# Plug-flow conversion when deposition expands the gas

Undiluted silane deposits silicon by SiH₄ → Si(s) + 2 H₂. Each molecule consumed puts two into the gas, so the flow speeds up along the reactor. Two gas species and one wall reaction suffice to show how this changes the conversion.

## Premises and conventions

- The flow is steady plug flow of an ideal gas at constant temperature $T$ and pressure $p$, without axial diffusion.
- The concentration $c$ of SiH₄ is uniform over each cross-section, up to the wall.
- The wall consumes $k_s c$ moles of SiH₄ per area and time, with constant $k_s$. There is no other reaction.
- $a$ is the wall area passed since the inlet, and $A$ is the total.
- $Q$ is the volumetric flow at reactor $T$ and $p$, with inlet value $Q_\text{in}$.
- $X$ is the fraction of the inlet SiH₄ consumed.
- $\varepsilon$ is the relative change of $Q$ at full conversion. Here $\varepsilon = (2-1)/1 = 1$.
- The Damköhler number is $\mathrm{Da} = k_s A/Q_\text{in}$.

## The two-species model

Let $s$ and $h$ be the molar flows of SiH₄ and H₂, each divided by the inlet flow of SiH₄. At constant $T$ and $p$, $Q = Q_\text{in}(s+h)$. The molar balances are

$$\frac{ds}{da} = -\frac{k_s}{Q}\,s, \qquad \frac{dh}{da} = \frac{2k_s}{Q}\,s .$$

They are nonlinear because $Q$ contains $s$ and $h$. A new coordinate $\theta$, with $d\theta = k_s\,da/Q$ and $\theta = 0$ at the inlet, makes them linear:

$$\frac{d}{d\theta}\begin{pmatrix} s\\ h\end{pmatrix} = \begin{pmatrix} -1 & 0\\ 2 & 0\end{pmatrix}\begin{pmatrix} s\\ h\end{pmatrix}, \qquad \begin{pmatrix} s\\ h\end{pmatrix}_{\theta=0} = \begin{pmatrix} 1\\ 0\end{pmatrix}.$$

The solution is $s = \exp(-\theta)$ and $h = 2[1-\exp(-\theta)]$, so $Q/Q_\text{in} = 2-\exp(-\theta)$. Going back to area, with $\theta = \Theta$ at the outlet,

$$\mathrm{Da} = \int_0^{\Theta} \frac{Q}{Q_\text{in}}\,d\theta = 2\Theta - 1 + \exp(-\Theta).$$

Since $X = 1-\exp(-\Theta)$, this is

$$2\ln\frac{1}{1-X} - X = \mathrm{Da}.$$

To solve for $X$, set $u = 1-X$. Then $\ln u - u/2 = -(1+\mathrm{Da})/2$, or

$$-\frac{u}{2}\exp\!\left(-\frac{u}{2}\right) = -\frac12\exp\!\left(-\frac{1+\mathrm{Da}}{2}\right).$$

Because $0<u\le 1$, the quantity $-u/2$ lies above $-1$. This selects the principal branch $W_0$ of the Lambert function, defined by $W\exp(W)=z$:

$$X = 1 + 2\,W_0\!\left[-\frac12\exp\!\left(-\frac{1+\mathrm{Da}}{2}\right)\right].$$

## The general statement

For any $\varepsilon > -1$, $Q = Q_\text{in}(1+\varepsilon X)$ and $c = c_\text{in}(1-X)/(1+\varepsilon X)$. The SiH₄ balance becomes

$$\frac{1+\varepsilon X}{1-X}\,dX = \frac{k_s}{Q_\text{in}}\,da .$$

With $(1+\varepsilon X)/(1-X) = (1+\varepsilon)/(1-X) - \varepsilon$, integration gives

$$(1+\varepsilon)\ln\frac{1}{1-X} - \varepsilon X = \mathrm{Da}.$$

Setting $\varepsilon = 1$ reproduces the two-species result.

The left side can be written $L + \varepsilon(L-X)$ with $L = \ln[1/(1-X)]$. Since $L > X$ for $0<X<1$, a larger $\varepsilon$ means a smaller $X$ at the same positive $\mathrm{Da}$.

For small $\mathrm{Da}$, expanding the logarithm gives

$$X + \frac{1+\varepsilon}{2}X^2 + \frac{1+\varepsilon}{3}X^3 + \dots = \mathrm{Da},$$

and inverting term by term gives

$$X = \mathrm{Da} - \frac{1+\varepsilon}{2}\mathrm{Da}^2 + \frac{(1+\varepsilon)(1+3\varepsilon)}{6}\mathrm{Da}^3 + \dots$$

For $\varepsilon=1$ the coefficients are $1$, $-1$ and $4/3$.

## Numbers

Take $Q_\text{in}$ = 100 cm³/s, $A$ = 200 cm² and an assumed $k_s$ = 0.5 cm/s. The results below belong to this model reactor.

| Quantity | Value |
|---|---|
| $\mathrm{Da}$ | 1 |
| $X$ from the Lambert formula | 0.5361 |
| Left side of the general relation at this $X$, $\varepsilon=1$ | 1.000 |
| $X$ with expansion ignored, $1-\exp(-\mathrm{Da})$ | 0.6321 |
| $Q_\text{out}/Q_\text{in} = 1+X$ | 1.536 |
| Outlet/inlet deposition rate, $(1-X)/(1+X)$ | 0.302 |

The deposition rate falls along the wall for two reasons: SiH₄ is consumed, and the remainder is diluted by H₂.

For a target conversion of 0.9, the required area is 741 cm². Ignoring expansion would give 461 cm², which is too small.

How much extra wall area does the expansion demand at a given conversion? The plot shows $X$ against $A$ with and without expansion, at fixed $Q_\text{in}$ = 100 cm³/s and $k_s$ = 0.5 cm/s. The horizontal gap between the curves is the extra area; it is negligible at low conversion and widens steadily towards the target line.

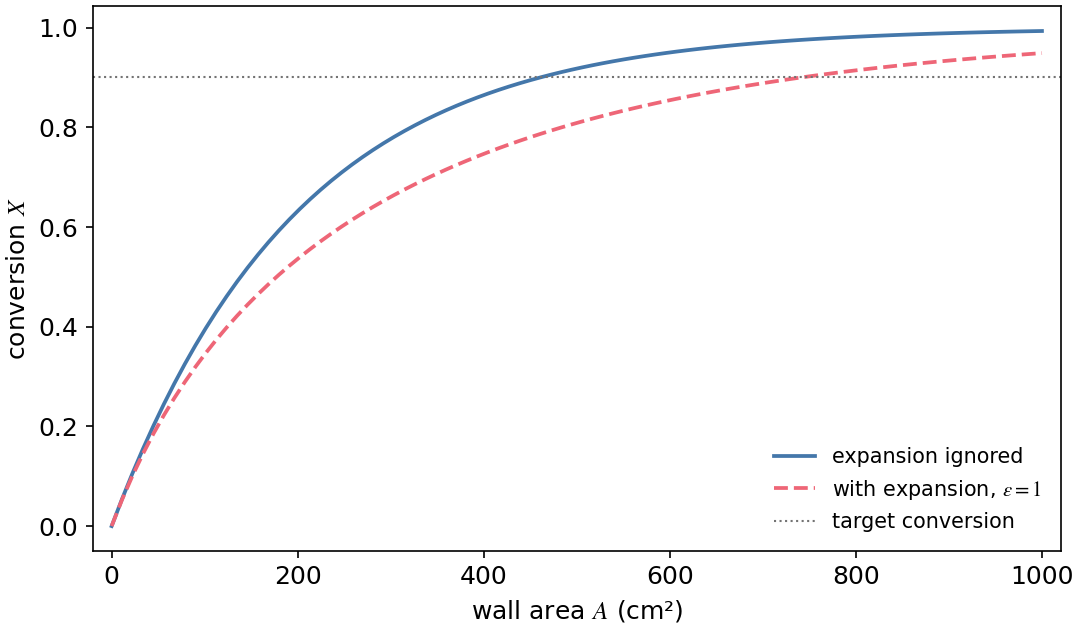

The small-$\mathrm{Da}$ series can be checked against the closed form:

| $\mathrm{Da}$ | $X$, closed form | $\mathrm{Da}-\mathrm{Da}^2$ | Difference$/\mathrm{Da}^3$ |
|---|---|---|---|
| 0.1 | 0.091150 | 0.090000 | 1.150 |
| 0.05 | 0.047654 | 0.047500 | 1.234 |
| 0.02 | 0.019610 | 0.019600 | 1.292 |

As $\mathrm{Da}$ decreases, the last column approaches $4/3$, the cubic coefficient for $\varepsilon=1$.